## Worked problem: phonon content of the coupled interface modes

**Statement.** A gate stack of Al₂O₃ on InGaAs is represented by a model with isotropic media. The oxide fills $z>0$ and the semiconductor fills $z<0$. The channel electrons form a sheet at $z=0$ with density $n=$ 2 × 10¹² cm⁻², in one parabolic subband with twofold spin degeneracy, at zero temperature. The model parameters are assumed:

- effective mass $m=$ 0.05 $m_e$;
- semiconductor permittivity $\varepsilon_s=$ 12, constant because channel phonons are neglected;
- oxide permittivities $\varepsilon_\infty=$ 3 at high frequency and $\varepsilon_0^{\rm ox}=$ 9 in the static limit;
- one transverse optical phonon in the oxide, with $\hbar\omega_{TO}=$ 50 meV.

Fields are electrostatic. Damping and the pressure of the electron gas are left out of the equations of motion.

(a) For an in-plane wave vector $q=$ 0.02 nm⁻¹, find the energies of the two coupled modes.

(b) Find the phonon fraction of each mode, defined as the share of its kinetic energy carried by the oxide ions.

(c) Find the wave vector at which both fractions are one half, and the mode energies there. Decide whether either mode can decay into electron–hole pairs.

### Solution

**Equations of motion.** Let the potential be $\phi(t)\,e^{iqx-q|z|}$. In the oxide, the ionic polarization obeys

$$\ddot{\mathbf P}+\omega_{TO}^2\mathbf P=\epsilon_0(\varepsilon_0^{\rm ox}-\varepsilon_\infty)\,\omega_{TO}^2\,\mathbf E .$$

Write $\mathbf P=-\epsilon_0\Pi(t)\nabla e^{iqx-qz}$. This field has no divergence inside the oxide, and

$$\ddot\Pi+\omega_{TO}^2\Pi=(\varepsilon_0^{\rm ox}-\varepsilon_\infty)\,\omega_{TO}^2\,\phi .$$

An electron displacement $\xi e^{iqx}$ along $x$ produces the sheet charge $\sigma=ienq\,\xi$, with $e>0$. Newton's law $m\ddot\xi=ieq\phi$ then gives $\ddot\sigma=-(ne^2q^2/m)\phi$.

The jump of the normal displacement field at $z=0$ equals $\sigma$:

$$\epsilon_0q\left[(\varepsilon_\infty+\varepsilon_s)\phi+\Pi\right]=\sigma .$$

With $s=\sigma/(\epsilon_0q)$, this becomes $\phi=(s-\Pi)/(\varepsilon_\infty+\varepsilon_s)$. Eliminating $\phi$ yields

$$\ddot\Pi=-\omega_{SO}^2\Pi+\Delta\,s,\qquad \ddot s=-\omega_p^2s+\omega_p^2\Pi,$$

where

$$\omega_{SO}^2=\omega_{TO}^2\,\frac{\varepsilon_0^{\rm ox}+\varepsilon_s}{\varepsilon_\infty+\varepsilon_s},\qquad
\omega_p^2=\frac{ne^2q}{\epsilon_0(\varepsilon_\infty+\varepsilon_s)m},\qquad
\Delta=\omega_{SO}^2-\omega_{TO}^2 .$$

Thus $\omega_{SO}$ is the interface phonon frequency with the sheet charge held at zero, and $\omega_p$ is the plasmon frequency with the ions clamped.

**Normal coordinates.** The ionic kinetic energy density is $|\dot{\mathbf P}|^2/[2\epsilon_0(\varepsilon_0^{\rm ox}-\varepsilon_\infty)\omega_{TO}^2]$. Since $\int_0^\infty 2q^2e^{-2qz}\,dz=q$, the kinetic energies per area are, up to the same factor from averaging over $x$,

$$K_{\rm ion}=\frac{\epsilon_0q}{2(\varepsilon_\infty+\varepsilon_s)}\frac{|\dot\Pi|^2}{\Delta},\qquad
K_{\rm el}=\frac{nm|\dot\xi|^2}{2}=\frac{\epsilon_0q}{2(\varepsilon_\infty+\varepsilon_s)}\frac{|\dot s|^2}{\omega_p^2}.$$

The coordinates $Q_1=\Pi/\sqrt\Delta$ and $Q_2=s/\omega_p$ therefore carry equal kinetic prefactors. Their equations are symmetric:

$$\begin{pmatrix}\ddot Q_1\\ \ddot Q_2\end{pmatrix}
=-\begin{pmatrix}\omega_{SO}^2&-g\\-g&\omega_p^2\end{pmatrix}
\begin{pmatrix}Q_1\\Q_2\end{pmatrix},\qquad g=\omega_p\sqrt\Delta .$$

The secular equation is $(\omega^2-\omega_{SO}^2)(\omega^2-\omega_p^2)=g^2$, with roots

$$\omega_\pm^2=\tfrac12\left[\omega_{SO}^2+\omega_p^2\pm\sqrt{(\omega_{SO}^2+\omega_p^2)^2-4\omega_p^2\omega_{TO}^2}\,\right].$$

**Phonon fraction.** The second row gives $Q_2/Q_1=g/(\omega_p^2-\omega^2)$. The ionic share of the kinetic energy is

$$F=\frac{Q_1^2}{Q_1^2+Q_2^2}=\frac{(\omega^2-\omega_p^2)^2}{(\omega^2-\omega_p^2)^2+g^2}
=\frac{\omega^2-\omega_p^2}{2\omega^2-\omega_{SO}^2-\omega_p^2},$$

where the last step replaces $g^2$ by the secular equation. Because $\omega_+^2+\omega_-^2=\omega_{SO}^2+\omega_p^2$, the two modes have

$$\boxed{F_+=\frac{\omega_+^2-\omega_p^2}{\omega_+^2-\omega_-^2},\qquad
F_-=\frac{\omega_p^2-\omega_-^2}{\omega_+^2-\omega_-^2},\qquad F_++F_-=1.}$$

**(a) Mode energies.** The uncoupled energies are

- $\hbar\omega_{SO}=$ 59.2 meV, so $(\hbar\omega_{SO})^2=$ 3500 meV²;
- $\hbar\omega_p=$ 27.1 meV, so $(\hbar\omega_p)^2=$ 735.4 meV².

The roots are

- $(\hbar\omega_+)^2=$ 3744 meV², so $\hbar\omega_+=$ 61.2 meV;
- $(\hbar\omega_-)^2=$ 491.0 meV², so $\hbar\omega_-=$ 22.2 meV.

**(b) Phonon fractions.** The denominator is $(\hbar\omega_+)^2-(\hbar\omega_-)^2=$ 3253 meV². The numerators are 3009 meV² for the upper mode and 244.4 meV² for the lower. The units cancel, and

$$F_+=\ $$ 0.925, $\quad F_-=$ 0.0751.

The upper mode is mainly ionic and the lower mode mainly electronic.

**(c) Equal fractions.** Setting $F_+=F_-$ gives $\omega_+^2+\omega_-^2=2\omega_p^2$, hence $\omega_p=\omega_{SO}$. The wave vector follows from the formula for $\omega_p^2$:

$$q_*=\frac{\epsilon_0(\varepsilon_\infty+\varepsilon_s)m\,\omega_{SO}^2}{ne^2},$$

which is 0.0952 nm⁻¹. At this point

$$\omega_\pm^2=\omega_{SO}^2\pm\omega_{SO}\sqrt{\omega_{SO}^2-\omega_{TO}^2},\qquad
\omega_+^2-\omega_-^2=2\omega_{SO}\sqrt{\omega_{SO}^2-\omega_{TO}^2}.$$

The energies are $\hbar\omega_+=$ 73.3 meV and $\hbar\omega_-=$ 40.4 meV.

An electron lifted from $\mathbf k$ to $\mathbf k+\mathbf q$ takes up the energy $\hbar^2(q^2+2qk_x)/(2m)$. Its largest value occurs at $k_x=k_F=\sqrt{2\pi n}$:

$$E_{\max}(q)=\frac{\hbar^2(q^2+2qk_F)}{2m}.$$

For $q<2k_F$, states just inside the Fermi circle with $-q/2<k_x<k_F$ supply every energy between zero and $E_{\max}$. Here $k_F=$ 0.354 nm⁻¹, so both wave vectors satisfy this condition.

| $q$ (nm⁻¹) | $\hbar\omega_-$ (meV) | $E_{\max}$ (meV) | $\hbar\omega_+$ (meV) |
|---|---|---|---|
| 0.02 | 22.2 | 11.1 | 61.2 |
| 0.0952 | 40.4 | 58.3 | 73.3 |

At the wave vector of parts (a) and (b), both modes lie above $E_{\max}$, so neither can decay into a single electron–hole pair. At $q_*$ the upper mode still lies above $E_{\max}$, but the lower mode lies below it and can decay into such a pair. The equal division at $q_*$ is therefore a result of the undamped equations of motion, which omit this decay.

At which wave vectors can a coupled mode decay into a single electron–hole pair? The plot compares $\hbar\omega_\pm$ with $E_{\max}$ as $q$ varies, at the fixed density $n=$ 2 × 10¹² cm⁻² and with the model parameters unchanged. The lower mode falls below $E_{\max}$ already before $q_*$, while the upper mode stays above it over the whole range shown.

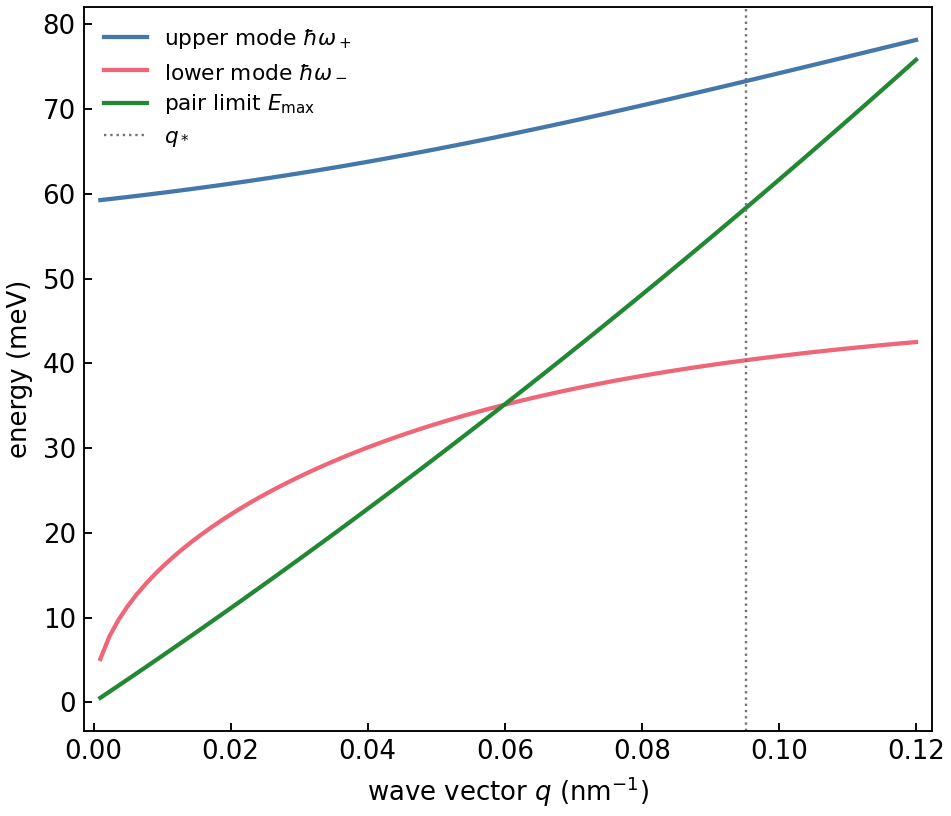

